# Anisotropy ceiling set by the contrast in passivant removal

## Statement

A trench in silicon is etched in an SF$_6$–O$_2$ plasma. In the model, oxygen forms a passivant that blocks surface sites, and fluorine removes silicon from bare sites. The following rates are defined per site:

- $P$ is the rate at which a bare site becomes passivated. It is the same on floor and wall.
- $L_f$ and $L_w$ are the rates at which a passivated site is cleared on the floor and on the wall, with $0<L_w<L_f$.
- $k$ is the rate at which a bare site loses a silicon atom, and $d$ is the advance of the surface per layer removed. Both are the same on floor and wall.

Let $R_f$ be the vertical etch rate of the floor and $R_w$ the lateral etch rate of one wall. Then

$$\frac{R_w}{R_f}=\frac{L_w\,(L_f+P)}{L_f\,(L_w+P)} .$$

With the anisotropy defined as $A=1-R_w/R_f$,

$$A=\left(1-\frac{L_w}{L_f}\right)\frac{P}{P+L_w},\qquad A<A_{\max}=1-\frac{L_w}{L_f}.$$

The anisotropy rises with $P$ and approaches $A_{\max}$ as $P\to\infty$, but does not reach it at any finite $P$. More passivation therefore cannot lift the ceiling; a smaller ratio $L_w/L_f$ does.

## Consequences

**Cost in etch rate.** Let $R_0=kd$ be the etch rate of a fully bare surface. The floor etches at

$$R_f=R_0\,\frac{L_f}{L_f+P},$$

which tends to zero as $P\to\infty$. To reach a share $s$ of the ceiling, $A=sA_{\max}$ with $0<s<1$, the factor $P/(P+L_w)$ must equal $s$. This gives

$$P_s=\frac{s}{1-s}\,L_w,\qquad \frac{R_f}{R_0}=\frac{1-s}{1-s+s\,L_w/L_f}.$$

Half the ceiling is reached at $P=L_w$.

**Effect of temperature.** Suppose that the wall is cleared by thermal desorption alone, and that ions add a temperature-independent clearing rate $L_i$ on the floor:

$$L_w=\nu\,e^{-E/(k_BT)},\qquad L_f=L_w+L_i .$$

The ceiling becomes

$$A_{\max}=\frac{L_i}{L_i+L_w},\qquad \frac{dA_{\max}}{dT}=-A_{\max}(1-A_{\max})\frac{E}{k_BT^2}.$$

For $E>0$ the derivative is negative, so cooling raises the ceiling by slowing removal from the wall.

## Worked case

Take a model surface at 173.15 K with these assumed parameters: desorption energy $E$ = 0.5 eV, attempt rate $\nu$ = 10¹³ s$^{-1}$ and ion-induced clearing rate $L_i$ = 1 s$^{-1}$. They give $L_w$ = 0.0280 s$^{-1}$ and $L_f$ = 1.03 s$^{-1}$, so the ceiling is $A_{\max}$ = 0.973.

The table uses four assumed passivation rates.

| $P$ (s$^{-1}$) | $R_f/R_0$ | $R_w/R_0$ | $R_w/R_f$ | $A$ |
|---|---|---|---|---|
| 0.01 | 0.990 | 0.737 | 0.744 | 0.256 |
| 0.1 | 0.911 | 0.219 | 0.240 | 0.760 |
| 1 | 0.507 | 0.0272 | 0.0537 | 0.946 |
| 10 | 0.0932 | 0.00279 | 0.0299 | 0.970 |

Down the table the anisotropy rises towards the ceiling while the floor rate falls. A share $s$ = 0.9 of the ceiling requires $P_s$ = 0.252 s$^{-1}$, at which the floor etches at 0.803 of its bare rate.

The plot below shows the anisotropy and the relative floor rate against $P$ at 173.15 K, with $L_w$ = 0.0280 s$^{-1}$ and $L_f$ = 1.03 s$^{-1}$ held fixed. The anisotropy levels off beneath its ceiling, while the floor rate keeps falling towards zero. Once $A$ is close to the ceiling, further passivation costs etch rate and gains almost no anisotropy.

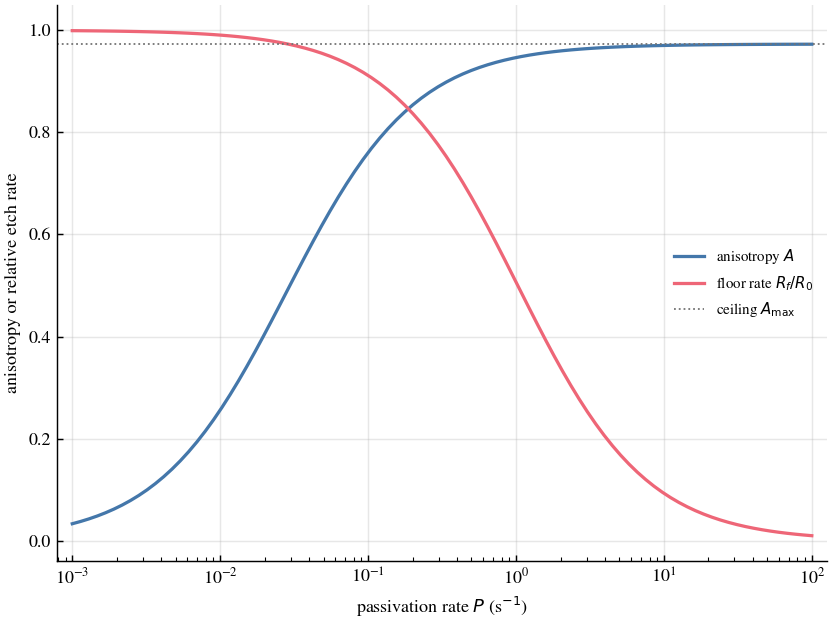

At 183.15 K, with $E$, $\nu$ and $L_i$ unchanged, the ceiling is 0.852. These numbers belong to the model with its assumed parameters.

## First derivation: balance of coverage

Consider many equivalent sites on one surface, with clearing rate $L$. Let $\theta$ be the passivated fraction. Bare sites are passivated at rate $P$ and passivated sites are cleared at rate $L$. Removing a silicon atom from a bare site exposes another bare site, so etching adds no term to the balance:

$$\frac{d\theta}{dt}=P(1-\theta)-L\theta .$$

For an initial coverage $\theta_0$ the solution is

$$\theta(t)=\frac{P}{P+L}+\left(\theta_0-\frac{P}{P+L}\right)e^{-(P+L)t}.$$

As $t\to\infty$ the coverage tends to the Langmuir form $P/(P+L)$, whatever its initial value. The bare fraction is then

$$1-\theta=\frac{L}{L+P}.$$

Etching proceeds at bare sites, so

$$R=kd\,(1-\theta)=R_0\,\frac{L}{L+P}.$$

Setting $L=L_w$ for the wall and $L=L_f$ for the floor, and dividing, cancels $R_0$:

$$\frac{R_w}{R_f}=\frac{L_w}{L_w+P}\,\frac{L_f+P}{L_f}.$$

This is the stated ratio. Subtracting it from one gives

$$A=\frac{L_f(L_w+P)-L_w(L_f+P)}{L_f(L_w+P)}=\frac{P\,(L_f-L_w)}{L_f\,(L_w+P)} .$$

Its derivative is

$$\frac{dA}{dP}=\frac{L_w\,(L_f-L_w)}{L_f\,(L_w+P)^2}>0,$$

so $A$ rises with $P$. The distance to the ceiling is

$$A_{\max}-A=\left(1-\frac{L_w}{L_f}\right)\frac{L_w}{L_w+P}.$$

It is positive at every finite $P$ and tends to zero as $P\to\infty$. This proves the bound and its approach.

## Second derivation: cycles of a single site

Now follow one column of silicon atoms through time, without introducing a coverage. Its top site alternates between bare and passivated intervals. One bare interval followed by one passivated interval makes a cycle.

The mean bare interval is $1/P$ and the mean passivated interval is $1/L$. The mean cycle time is therefore

$$\tau=\frac1P+\frac1L .$$

During a bare interval of length $t$, the mean number of layers removed is $kt$. Averaging over bare intervals gives $k/P$ layers per cycle. No layer is removed during the passivated interval.

For independent, identically distributed cycles with finite means, the renewal–reward theorem states that the long-time rate equals the mean gain per cycle divided by the mean cycle time. The surface thus advances at

$$R=\frac{d\,k/P}{1/P+1/L}.$$

The advance per cycle, $dk/P$, is the same on floor and wall. The ratio of etch rates is hence the inverse ratio of cycle times:

$$\frac{R_w}{R_f}=\frac{\tau_f}{\tau_w}=\frac{1/P+1/L_f}{1/P+1/L_w}.$$

Multiplying numerator and denominator by $P L_f L_w$ gives the stated ratio:

$$\frac{R_w}{R_f}=\frac{L_w(L_f+P)}{L_f(L_w+P)}.$$

The anisotropy also follows from the cycle times:

$$A=\frac{\tau_w-\tau_f}{\tau_w}=\frac{1/L_w-1/L_f}{1/P+1/L_w}.$$

The numerator is positive and does not depend on $P$. Raising $P$ shortens the bare interval $1/P$ in the denominator, so $A$ increases. At finite $P$ this interval is positive, and omitting it gives a strict upper bound:

$$A<\frac{1/L_w-1/L_f}{1/L_w}=1-\frac{L_w}{L_f}.$$

As $P\to\infty$ the bare interval tends to zero and $A$ tends to this bound. The ceiling is thus the contrast between the passivated intervals on wall and floor.

## What each route assumes

**Both routes** assume that:

- a passivated site does not etch and is not undercut;
- removal of silicon from a bare site leaves a bare site;
- $P$, $k$ and $d$ are equal on floor and wall;
- the rates are constant in time and independent of coverage.

**The balance of coverage** also assumes many equivalent sites. Passivation and clearing have no memory: each has a constant probability per unit time, whatever the age of the site's present state. The etch rates are those of the steady state.

**The cycle argument** assumes independent, identically distributed cycles and a long-time average. Silicon removal during a bare interval must not influence when that interval ends. The intervals need finite means, but their distributions need not be exponential.

The difference appears when clearing takes two successive steps, each at rate $2L$. The passivated interval then has the probability density $4L^2t\,e^{-2Lt}$, whose mean is again $1/L$. The single balance equation no longer describes the transient, because two kinds of passivated site must be counted. The cycle argument applies unchanged, and the bare fraction in the steady state remains $L/(L+P)$.